Dear colleague,

Your shooting search for the 6s level of tungsten needs a rule that tells from the zeros of a trial function on which side of the level the trial energy lies. The rule follows from the node theorem for radial Dirac functions. Here are two derivations, the use for 6s, and what each derivation assumes.

CONVENTIONS AND STATEMENT

Lengths are in units of ħ/mc and energies in units of mc². E is the total energy, rest energy included, and levels are bound states with −1 < E < 1. The upper and lower radial functions are P/r and iQ/r, and κ = −1 for s levels. With primes for d/dr,

P′ = −κP/r + aQ,   a = E − V + 1,
Q′ = κQ/r − bP,   b = E − V − 1.

The potential is V = −ζ/r + U with ζ > 0 and γ = √(κ² − ζ²) > 0. U is nonnegative and bounded and has a finite limit U(0) at r = 0. Further, V′ > 0 and V → 0 at infinity. Hence V < 0 and a > 0. The regular solution behaves as r^γ, and the first equation then gives Q/P → (κ + γ)/ζ at the origin.

The model for tungsten, Z = 74, is one electron in

V = −(α/r)[1 + (Z − 1)e^(−r/d)],

with α the fine-structure constant and any screening length d > 0. Here ζ = Zα = 0.540, γ = 0.842 for κ = −1, and U = (Z − 1)(α/r)(1 − e^(−r/d)) lies between 0 and (Z − 1)α/d. All the conditions hold.

The theorem:
(i) The angle θ defined by P = ρ sin θ, Q = ρ cos θ for the regular solution increases with E at every fixed r > 0.
(ii) The N-th level of given κ, counted from below, has N − 1 nodes of P in 0 < r < ∞.
(iii) Q has as many nodes as P for κ < 0, and one more for κ > 0.
(iv) P and Q never vanish together at any r > 0.

Part (iv) is immediate: a solution of this linear first-order system that vanishes at one point r > 0 vanishes everywhere.

FIRST DERIVATION: FOLLOWING THE ANGLE

Step 1, the angle equation. From ρ²θ′ = QP′ − PQ′,

θ′ = E − V + cos 2θ − (κ/r) sin 2θ.

Where P = 0, θ is a multiple of π and θ′ = a > 0. So θ crosses multiples of π upward. Where Q = 0, θ is an odd multiple of π/2 and θ′ = b.

Step 2, change with energy. Let a dot mean ∂/∂E. Differentiating the radial equations with respect to E and combining them gives

(QṖ − PQ̇)′ = P² + Q².

The bracket equals ρ²θ̇ and vanishes at the origin for the regular solution, so

θ̇(r) = (1/ρ(r)²) ∫₀^r ρ² dr > 0.

This is (i). Let φ be the angle of the solution that decays at infinity. There Q/P → −√((1 − E)/(1 + E)), so we may choose φ(∞) between π/2 and π, with cos 2φ(∞) = −E. Integrating the same identity from r to infinity gives φ̇(r) < 0. At a fixed matching radius R the difference

Θ(E) = θ(R) − φ(R)

is therefore continuous and strictly increasing in E.

Step 3, nodes of P. A level occurs when Θ = nπ with integer n. Then θ = φ + nπ at every r, and θ ends between nπ + π/2 and nπ + π. It starts between 0 and π, since tan θ(0) = ζ/(κ + γ). As multiples of π are crossed upward, θ never falls below 0, so n ≥ 0, and it crosses π, 2π, …, nπ once each. P has exactly n nodes.

Step 4, the lowest level. It remains to show that Θ starts below zero. Define an angle β by

sin 2β = ζ/κ,   cos 2β = −γ/|κ|,

with β between π/4 and π/2 for κ > 0, and between π/2 and 3π/4 for κ < 0. On the line θ = β the angle equation gives

θ′ = E − γ/|κ| − U.

For E < γ/|κ| this is negative, so no solution crosses the line upward.

For κ > 0 the regular solution starts with cos 2θ(0) = γ/κ, hence below π/4 and below β. For κ < 0 it starts at β itself. There δ = θ − β obeys, to first order near the origin,

δ′ = −2γδ/r − C,   C = γ/|κ| − E + U(0) > 0,

so δ = −Cr/(1 + 2γ), and the solution leaves the line downward. In both cases θ < β at all r > 0.

The decaying solution ends above β. For κ > 0 this holds because φ(∞) > π/2. For κ < 0 it holds because cos 2φ(∞) = −E > cos 2β, and the cosine of the doubled angle increases in that range. Followed inward, φ cannot drop through β, as that would be an upward crossing when read outward. Thus φ(R) > β > θ(R) and Θ < 0 whenever E < γ/|κ|.

As E rises, Θ starts below zero and meets 0, π, 2π, … in order, without skipping one. The N-th level has Θ = (N − 1)π, which with step 3 is (ii).

Step 5, nodes of Q. Since V rises from −∞ to 0, b changes sign once, at a radius r₀ with V(r₀) = E − 1. It is positive inside and negative outside. At a level with n nodes of P, θ ends in the interval from nπ + π/2 to nπ + π. For r > r₀ it cannot have entered from below, because there odd multiples of π/2 are crossed downward. It cannot have entered from above, because multiples of π are crossed upward. So it lies in the interval for all r > r₀.

It does not sit on the lower edge at r₀ either: there θ′ = 0 and θ″ = −V′ < 0 would carry it below the edge. Every zero of Q hence lies inside r₀ and is an upward crossing. For κ < 0, θ starts between π/2 and π and crosses n odd multiples of π/2. For κ > 0 it starts between 0 and π/2 and crosses n + 1. This is (iii).

SECOND DERIVATION: SOLVE THE COULOMB FIELD, THEN DEFORM IT

Here let γ > 1/2. The second solution, r^(−γ), is then not square integrable at the origin, and the radial Hamiltonian is self-adjoint without a further boundary condition.

Step 1, the angle by comparison. Take E₁ < E₂. The two regular solutions start at the same θ(0). By the mean value theorem their difference D = θ₂ − θ₁ obeys

D′ = E₂ − E₁ + G(r)D,

where G is the θ-derivative of the right side of the angle equation at an intermediate angle. Near the origin G ≈ −2γ/r. An integrating factor gives

D(r) = (E₂ − E₁) ∫₀^r exp(∫_t^r G dr′) dt > 0,

which is (i) again.

Step 2, Coulomb functions. Set U = 0 and

λ = √(1 − E²),   x = 2λr,   s = ζE/λ,   M = ζ/λ,
P = √(1 + E) x^γ e^(−x/2) (F + H),
Q = −√(1 − E) x^γ e^(−x/2) (F − H).

The radial equations become

x dF/dx = (s − γ)F + (M − κ)H,
x dH/dx = (x − s − γ)H − (M + κ)F.

Since M² − κ² = s² − γ², eliminating H yields Kummer's equation

x F″ + (2γ + 1 − x)F′ + (s − γ)F = 0,

with primes for d/dx. Its regular solution grows as e^x, up to a power of x, unless s − γ = k = 0, 1, 2, … Then F is the Laguerre polynomial L_k with upper index 2γ, and for k ≥ 1

H = −((M + κ)/k) L_(k−1).

The energy is E = (γ + k)/√((γ + k)² + ζ²). For k = 0 and κ < 0, H = 0 and the state exists. For k = 0 and κ > 0, M = κ, F is a constant and H grows as e^x, so there is no state.

Step 3, Coulomb nodes. For k ≥ 1 let x₁ < … < x_k be the zeros of L_k. They are positive and interlace with those of L_(k−1), whose signs at x₁, x₂, … are therefore +, −, + and so on. Consider L_k + τL_(k−1) with τ ≠ 0. It has one zero in each of the k − 1 gaps between the x_i. One zero remains to be placed.

For Q, τ = (M + κ)/k > 0. The sum is positive at 0 and at x₁. At x_k its sign is (−1)^(k−1), and at infinity it is (−1)^k. The remaining zero lies beyond x_k, and Q has k nodes.

For P, τ = −(M + κ)/k < 0. At x₁ the sum is negative. At 0 it has the sign of k + 2γ − (M + κ). Because k(k + 2γ) = (M − κ)(M + κ), this is the sign of M − κ − k. For κ < 0 it is positive, since M > k. The remaining zero lies below x₁, and P has k nodes. For κ > 0 it is negative, since M² = k² + 2kγ + κ² < (k + κ)². Beyond x_k the sign does not change, so the remaining zero is at negative x, and P has k − 1 nodes.

The N-th level has k = N − 1 for κ < 0 and k = N for κ > 0. The case k = 0 has no nodes. So (ii) and (iii) hold for the Coulomb field.

Step 4, a floor for the levels. The radial equations give

(PQ)′ = aQ² − bP².

PQ vanishes at both ends for a level, so ∫(aQ² − bP²)dr = 0. Let u = (|κ| − γ)/ζ, with the sign of κ attached. From a(Q − uP)² ≥ 0 and aQ = P′ + κP/r,

0 ≥ ∫ [2uκ/r − au² − b] P² dr.

Since 2uκ = ζ(1 + u²), the 1/r terms cancel and

0 ≥ ∫ [1 − u² − (E − U)(1 + u²)] P² dr.

With U ≥ 0 this requires E ≥ (1 − u²)/(1 + u²) = γ/|κ|.

Step 5, deformation of the levels. Let V_σ = −ζ/r + σU with σ from 0 to 1. Every V_σ meets the conditions on V. A level is simple, because two regular solutions at the same E are proportional. As U is bounded, Kato's theorem makes isolated levels analytic in σ, and for normalised functions the Hellmann–Feynman theorem gives

dE/dσ = ∫ U(P² + Q²) dr ≥ 0.

Trace a level of V back from σ = 1. It falls or stays put, and the floor keeps it in the gap, so it arrives at a Coulomb level. Coulomb levels below that one cannot cross it on the way to σ = 1, and they all survive. The N-th level of V is thus the continuation of the N-th Coulomb level.

Step 6, conservation of nodes. Beyond r₀, where b < 0, PQ increases towards zero. Hence PQ < 0 for r ≥ r₀, and neither function has a node there. On the traced path r₀ stays below ζ/(1 − E(σ = 1)). Near the origin r^(−γ)P and r^(−γ)Q approach nonzero limits uniformly in σ, so nodes stay away from r = 0 too. At a node of P, P′ = aQ ≠ 0. At a node of Q, which lies inside r₀, Q′ = −bP ≠ 0. All nodes are simple, move continuously and remain in a fixed finite interval. None can appear or disappear, and the Coulomb counts carry over to V.

USE FOR THE 6s LEVEL

6s is the sixth level with κ = −1, so P and Q have five nodes each.

For a trial energy between the N-th and the next level, θ − φ stays between (N − 1)π and Nπ. The outward solution then grows at large r with Q/P → +√((1 − E)/(1 + E)), which places θ(∞) between Nπ and Nπ + π/2. So P has N zeros. The rule for the search is:

five zeros or fewer in the outward P: E is at or below 6s;
six zeros or more: E is above 6s.

The first bracket comes from the identity of step 2 in the first derivation. With a parameter in V instead of E, its right side carries −∂V/∂σ in place of 1, so lowering V raises Θ. The model potential lies between −Zα/r and −α/r. Its Θ is at most 5π at the sixth Coulomb level for ζ = Zα, and at least 5π at the sixth Coulomb level for ζ = α. The model's 6s level therefore exists, and for every d > 0

−2169 eV ≤ (E − 1)mc² ≤ −0.378 eV.

Halving this bracket by the zero count closes in on 6s.

The bare-nucleus case U = 0 shows the rule at work, as the regular solution is known there at any E through Kummer's function. With s − γ = 4.9, or (E − 1)mc² = −2245 eV, the outward P has 5 zeros. With s − γ = 5.1, or −2097 eV, it has 6. The sixth level of that field, s − γ = 5, lies between them.

Only the curve for s − γ = 5.1 turns back through zero at large r and so gains a sixth zero; the one for 4.9 runs off to negative values, and the one for the level itself decays. Plotted is the outward P, up to a constant factor, for Z = 74, κ = −1 and U = 0, against √(2λr), which spreads out the inner zeros.

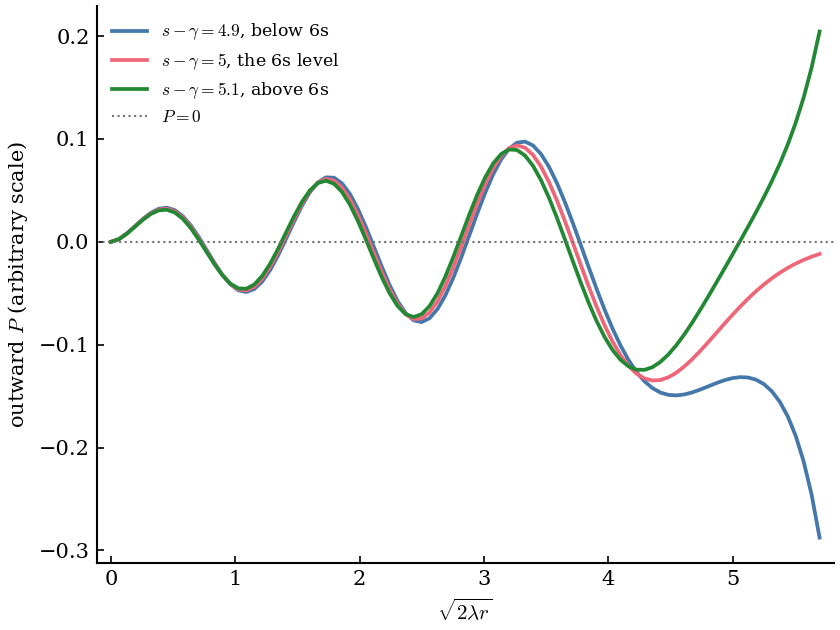

WHAT EACH ROUTE ASSUMES

Both routes use a central static potential V = −ζ/r + U with U ≥ 0 bounded, V → 0 at infinity, and levels in −1 < E < 1. Together with V < 0 this makes E − V + 1 positive. Both use V′ > 0 to give b a single change of sign.

The first route needs γ > 0, the choice of the r^γ solution at the origin, and the limit U(0). Part (i) holds there without V′ > 0 and without a sign condition on V. The bound U ≥ 0 enters in step 4, where it makes the lowest level the nodeless one.

The second route needs γ > 1/2, the interlacing of Laguerre zeros, and Kato's theorem for a bounded perturbation. The bound U ≥ 0 enters through the floor γ/|κ|, which prevents levels from entering the gap from below during the deformation.